# Reactant utilisation in a saturating Cl₂ dose

I want the fraction of a Cl₂ pulse that a long channel of silicon surfaces consumes, and the inlet exposure needed to bring the outlet end to a chosen coverage. With $T$ the dimensionless inlet exposure and $X$ the reactor loading, both defined below, the claim is

$$U=\frac{X+T-\ln\!\left(e^{X}+e^{T}-1\right)}{T},\qquad T=\ln\!\left[1+e^{X}\frac{\theta_{\rm out}}{1-\theta_{\rm out}}\right].$$

## Model and conventions

The coordinate $z$ runs from the inlet at $0$ to the outlet at $L$. Cl₂ has number density $n(z,t)$ and is carried in argon at constant velocity $u$. I take $n$ as uniform over the cross-section and leave out axial diffusion. The reactive surface area per gas volume is $a$.

The coverage $\theta$ is the modified fraction of the surface, from $0$ (bare) to $1$ (saturated). At saturation the surface has taken up $N$ Cl₂ molecules per unit area. I count molecules, not Cl atoms, so no extra stoichiometric factor appears.

For a Maxwellian gas the flux onto a wall is $n\bar v/4$, with $\bar v=\sqrt{8k_BT_g/(\pi m)}$ at gas temperature $T_g$ and molecular mass $m$. I let a molecule react with probability $\beta(1-\theta)$ per collision and write $b=\beta\bar v/4$. Then

$$\frac{\partial\theta}{\partial t}=\frac{b}{N}\,n(1-\theta),\qquad
\frac{\partial n}{\partial t}+u\frac{\partial n}{\partial z}=-aN\frac{\partial\theta}{\partial t}.$$

The first equation is irreversible site modification, first order in gas density and in bare sites. The second is the Cl₂ balance. Before the pulse, $\theta=0$ and the channel holds no Cl₂.

The two dimensionless groups are

$$X=\frac{abL}{u},\qquad T=\frac{b}{N}\int n(0,t)\,dt .$$

For a rectangular pulse of density $n_0$ and duration $t_p$, $T=bn_0t_p/N$. Hence

$$\frac{T}{X}=\frac{n_0ut_p}{aNL},$$

which is the number of molecules supplied divided by the number the surface can hold.

## Derivation 1: a potential for the two fields

I take the rectangular pulse and measure time at each position from the arrival of the front, $t'=t-z/u$. At fixed $t'$ the left side of the gas balance becomes $u\,\partial n/\partial z$, so the gas stored in the channel is included.

I set $\xi=abz/u$, $\tau=bn_0t'/N$, $c=n/n_0$ and $\varphi=1-\theta$. The equations become

$$\frac{\partial c}{\partial\xi}=-c\varphi,\qquad \frac{\partial\varphi}{\partial\tau}=-c\varphi,$$

with $c(0,\tau)=1$ and $\varphi(\xi,0)=1$.

The right sides agree, so $\partial_\xi c=\partial_\tau\varphi$. This is the condition for a potential $S(\xi,\tau)$ with

$$c=\frac{\partial S}{\partial\tau},\qquad \varphi=\frac{\partial S}{\partial\xi},\qquad S(0,0)=0.$$

Either rate equation now reads $S_{\xi\tau}=-S_\xi S_\tau$. I put $G=e^{S}$ and differentiate:

$$G_{\xi\tau}=e^{S}\left(S_{\xi\tau}+S_\xi S_\tau\right)=0.$$

Thus $G$ is a function of $\xi$ plus a function of $\tau$. The inlet condition gives $S(0,\tau)=\tau$, and the initial condition gives $S(\xi,0)=\xi$. Therefore

$$G=e^{\xi}+e^{\tau}-1,$$

and differentiating $S=\ln G$ gives

$$c=\frac{e^{\tau}}{e^{\xi}+e^{\tau}-1},\qquad
\theta=1-\varphi=\frac{e^{\tau}-1}{e^{\xi}+e^{\tau}-1}.$$

The pulse ends at $\tau=T$ at every position. In units where the supply is $T$, the amount consumed is the final coverage integrated over the loading coordinate:

$$\int_0^X\theta(\xi,T)\,d\xi
=X-\left[S(X,T)-S(0,T)\right]
=X+T-\ln\!\left(e^X+e^T-1\right).$$

Division by $T$ gives $U$.

For the dose condition I set $\xi=X$ and $\tau=T$ in the coverage:

$$\theta_{\rm out}\left(e^X+e^T-1\right)=e^T-1
\;\Longrightarrow\;
e^T-1=e^X\frac{\theta_{\rm out}}{1-\theta_{\rm out}}.$$

The logarithm gives the stated $T$.

## Derivation 2: the exposure that survives to each position

Here I return to the original equations and let the inlet pulse have any shape with finite duration and finite total exposure. I follow one quantity, the exposure received at $z$ over the whole pulse:

$$y(z)=\frac{b}{N}\int n(z,t)\,dt,\qquad y(0)=T.$$

The site equation at fixed $z$ integrates to the final coverage

$$\theta_f(z)=1-e^{-y(z)}.$$

Next I integrate the gas balance over time, from before the pulse until the gas has been swept out. The storage term vanishes because $n=0$ at both limits. What remains is

$$u\frac{d}{dz}\int n\,dt=-aN\theta_f .$$

Multiplying by $b/N$ and using $\xi=abz/u$ turns this into an ordinary differential equation:

$$\frac{dy}{d\xi}=-(1-e^{-y}).$$

I separate it and write $1/(1-e^{-y})=e^y/(e^y-1)$. Integration from inlet to outlet gives

$$\ln\frac{e^{T}-1}{e^{y_{\rm out}}-1}=X
\;\Longrightarrow\;
y_{\rm out}=\ln\!\left[1+e^{-X}(e^T-1)\right].$$

Since $u$ is constant, the fraction of molecules that escapes is the ratio of outlet to inlet exposure. Hence

$$U=1-\frac{y_{\rm out}}{T}
=\frac{T-\ln\!\left[e^{-X}(e^X+e^T-1)\right]}{T}
=\frac{X+T-\ln(e^X+e^T-1)}{T}.$$

The outlet coverage fixes $e^{y_{\rm out}}=1/(1-\theta_{\rm out})$, so $e^{y_{\rm out}}-1=\theta_{\rm out}/(1-\theta_{\rm out})$. The integrated equation then returns $e^T-1=e^X\theta_{\rm out}/(1-\theta_{\rm out})$, as before.

This route also gives a compact form for planning a dose:

$$U=1-\frac{-\ln(1-\theta_{\rm out})}{T}.$$

The numerator is the exposure that the last piece of surface needs, and that exposure leaves the reactor unused.

## The trade-off

I measure uniformity by $\rho=\theta_{\rm out}/\theta_{\rm in}$. At the inlet $\theta_{\rm in}=1-e^{-T}$, so

$$\rho=\frac{e^T}{e^X+e^T-1}=c(X,T).$$

For a rectangular pulse, the coverage ratio equals the relative Cl₂ density at the outlet just before the trailing edge.

**Longer dose at fixed loading.** The derivative

$$\frac{\partial\rho}{\partial T}=\frac{e^T(e^X-1)}{(e^X+e^T-1)^2}$$

is positive for $X>0$. The utilisation is the pulse average of the consumed fraction,

$$U=\frac1T\int_0^T\left[1-c(X,\tau)\right]d\tau,$$

and its integrand falls with $\tau$. A longer dose therefore raises $\rho$ and lowers $U$. As $T\to0$, $U\to1-e^{-X}$, which is the upper bound at that loading. As $T\to\infty$, the consumed amount $UT$ tends to the capacity $X$, so $U\to0$.

**Larger loading at fixed outlet coverage.** The required $T$ rises with $X$. The compact form then shows that $U$ rises. At the same time $\theta_{\rm in}$ rises, so $\rho$ falls.

## A model channel

I take two parallel silicon plates with a gap of 5 mm, a length of 1 m and inert side walls, so $a$ is 2 divided by the gap. The gas is at 400 K and moves at 10 m/s, with a Cl₂ partial pressure of 1 Pa and a molecular mass of 70.9 amu. I use an assumed reaction probability $\beta$ of 0.001 and an assumed saturation uptake $N$ of 4 × 10¹⁴ cm$^{-2}$. The numbers below belong to this model.

The mean speed is 346 m/s, and the loading is $X$ = 3.46. With the ideal-gas density $n_0=p/(k_BT_g)$, where $p$ is the Cl₂ partial pressure, the pulse duration follows from $t_p=NT/(bn_0)$.

| $\theta_{\rm out}$ | $T$ | $t_p$ (s) | $U$ | $\rho$ |
|---|---|---|---|---|
| 0.5 | 3.49 | 0.892 | 0.801 | 0.516 |
| 0.9 | 5.66 | 1.45 | 0.593 | 0.903 |
| 0.99 | 8.05 | 2.06 | 0.428 | 0.990 |

Down the table, the outlet coverage approaches the inlet coverage while the used fraction falls.

Now I double the velocity, keep $n_0$ fixed and ask again for an outlet coverage of 0.9. The loading halves to 1.73. The pulse shortens to 1.01 s, $\rho$ becomes 0.918, and $U$ drops to 0.416. The supply, in units of surface capacity, rises from 1.64 to 2.28. The shorter pulse thus costs more Cl₂.

The utilisation falls most steeply as the outlet approaches saturation. The curves show $U$ against the chosen $\theta_{\rm out}$ for gas velocities of 5, 10 and 20 m/s, with the channel dimensions, gas temperature and $\beta$ held at the model values. At every outlet coverage shown, the slower gas, which has the larger loading $X$, is used more fully.

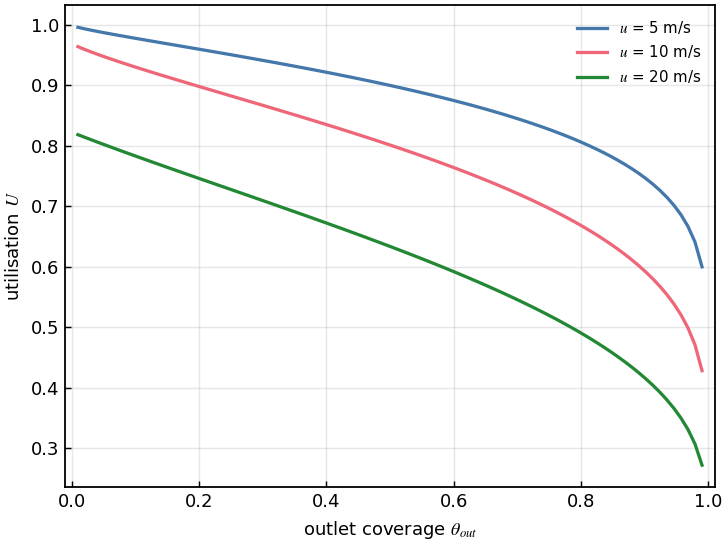

## Reading the coverage from the outlet gas

The relative outlet density at the leading edge is $f=c(X,0)=e^{-X}$. At the trailing edge it is $\rho$. Eliminating $X$ and $T$ gives

$$\theta_{\rm out}=\frac{\rho-f}{1-f}.$$

Two relative gas readings therefore fix the outlet coverage without a value for $\beta$ or $N$. In the model channel at the original velocity, the readings $f$ = 0.0316 and $\rho$ = 0.9032 correspond to the table's middle row.

## What each route assumes

**Both routes** assume:

- plug flow at constant $u$, with Cl₂ dilute enough that its consumption leaves $u$ unchanged;
- uniform density over the cross-section and no axial diffusion;
- an initially bare surface with the same $a$, $b$ and $N$ at every position;
- irreversible modification at a rate proportional to $n(1-\theta)$, and no other loss of Cl₂.

**Derivation 1** also assumes a constant inlet density during the pulse. It uses the product form $c\varphi$ of the rate to make $G_{\xi\tau}$ vanish. In return it gives the coverage and the outlet signal at each moment, which the gas-reading formula needs.

**Derivation 2** needs no rectangular pulse. It requires a finite inlet exposure and a time integral that runs until the channel is free of Cl₂. The first-order site law enters through $\theta_f=1-e^{-y}$. As written, this route gives the final coverage and the total escaped amount, but not the outlet signal during the pulse.